# Reading temperature and exclusion radius from a fading Balmer series

A hydrogen arc contains 10¹⁷ ions per cm³, a density treated as exact. Line intensities yield $P_n=N_n/g_n$, the relative population per state of upper level $n$. These values are made for the exercise:

| $n$ | $P_n$ (common arbitrary unit) |
|---|---|
| 3 | 8.43 |
| 5 | 2.90 |
| 7 | 1.02 |

Each has an independent relative standard error $\sigma=$ 0.02, rounding included. Find the temperature $T$ and the size of the region that an atom keeps free of ions.

## The model

Take $E_n=-E_R/n^2$, with $E_R$ half a hartree, and $g_n=2n^2$. An atom in level $n$ excludes point ions from a sphere of radius $r_n=\kappa a_0n^2$ and volume $v_n$. The spheres don't overlap, and the ions are otherwise independent. They fill a fraction $\phi=\sum_n N_nv_n/V$ of the volume, so $N_p$ ions add, to first order in $\phi$,

$$f=-kT\ln(1-\phi)^{N_p}= kT\,n_p\sum_n N_nv_n,\qquad n_p=N_p/V.$$

**Predict:** how does $f$ change the Boltzmann populations?

At fixed $T$, $V$, $N_p$ and atom number $N=\sum_n N_n$, minimise

$$F=F_0+\sum_n N_n\left[E_n+kT\ln\frac{N_n}{Ng_n}\right]+f,$$

where $F_0$ is constant. A Lagrange multiplier for $N$ gives

$$N_n=\frac{N}{U}w_ng_ne^{-E_n/kT},\qquad w_n=e^{-(\partial f/\partial N_n)/kT}=e^{-bn^6},$$

$$b=\frac{4\pi}{3}n_p\kappa^3a_0^3,\qquad U=\sum_n w_ng_ne^{-E_n/kT}.$$

The factor $e^{-bn^6}$ makes $U$ finite. Since $f$ is linear in the $N_n$, substitution gives $F-F_0=-NkT\ln U$.

## The inversion

With $x=E_R/kT$, define for $n=5,7$

$$L_n=\ln\frac{P_3}{P_n}=A_nx+B_nb,\qquad A_n=\frac19-\frac1{n^2},\quad B_n=n^6-3^6.$$

**Predict:** if you set $w_n=1$ and use levels 3 and 7, is your temperature too high or too low?

Too low: $L_7/A_7=x+bB_7/A_7$ exceeds $x$. That shortcut gives 6780 K. Solving both equations instead, with $D=A_5B_7-A_7B_5$,

$$x=\frac{B_7L_5-B_5L_7}{D},\qquad b=\frac{A_5L_7-A_7L_5}{D}.$$

Hence $x=$ 13.4 and $b=$ 7.67 × 10⁻⁶, so $T=E_R/kx=$ 1.18 × 10⁴ K and $\kappa=[3b/(4\pi n_pa_0^3)]^{1/3}=$ 4.98.

The shortcut's Boltzmann curve meets levels 3 and 7 but runs well below level 5, whereas the curve with exclusion meets all three points, as the two fitted parameters ensure. Setting $w_n=1$ at the fitted temperature shows what exclusion does: the two curves nearly coincide at small $n$ and separate steeply towards level 8. The plot shows $P_n$ against $n$, drawn as continuous, with every curve matched to $P_3$; $x$ and $b$ are held at their fitted values, and the shortcut curve uses 6780 K.

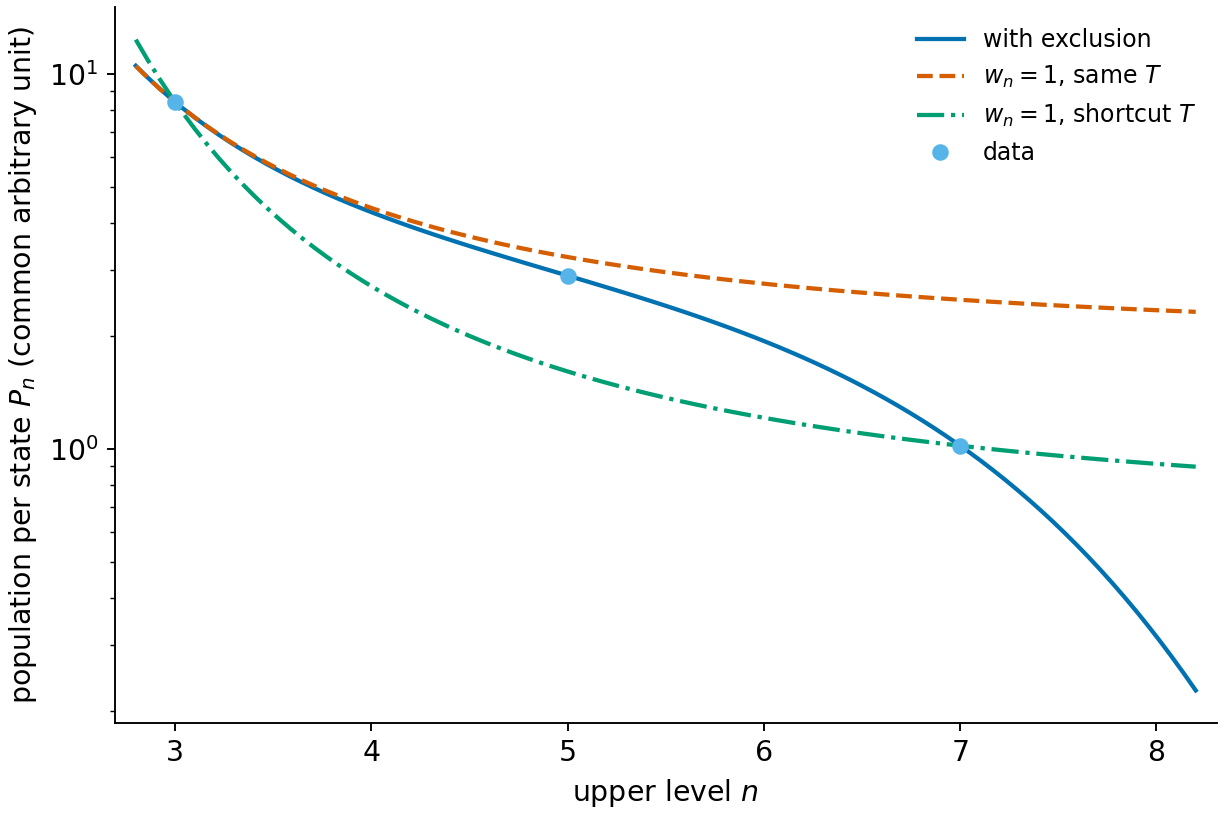

## The errors

**Predict:** if $P_7$ was read too high, which way do $T$ and $\kappa$ move?

Let $\varepsilon_n$ be the error of $\ln P_n$. Then

$$\delta x=\frac{(B_7-B_5)\varepsilon_3-B_7\varepsilon_5+B_5\varepsilon_7}{D},$$

$$\delta b=\frac{(A_5-A_7)\varepsilon_3+A_7\varepsilon_5-A_5\varepsilon_7}{D}.$$

As $D>0$, a positive $\varepsilon_7$ raises $x$ and lowers $b$: both $T$ and $\kappa$ fall. To first order, independent errors add in squares:

$$\frac{\sigma_T}{T}=\frac{\sigma_x}{x}=\frac{\sigma}{xD}\sqrt{(B_7-B_5)^2+B_7^2+B_5^2},$$

$$\frac{\sigma_\kappa}{\kappa}=\frac{\sigma_b}{3b}=\frac{\sigma}{3bD}\sqrt{(A_5-A_7)^2+A_7^2+A_5^2}.$$

The standard errors are 390 K for $T$ and 0.073 for $\kappa$.

## Where the series merges

Count states whose sphere contains an ion as continuum, and place the merging where $w_n=1/e$. Then

$$n_*=b^{-1/6},\qquad \frac{\sigma_{n_*}}{n_*}=\frac{\sigma_b}{6b}.$$

The data give $n_*=$ 7.12 with standard error 0.052. Level 7 is therefore the last with $w_n>1/e$; for level 8, $w_8=$ 0.134.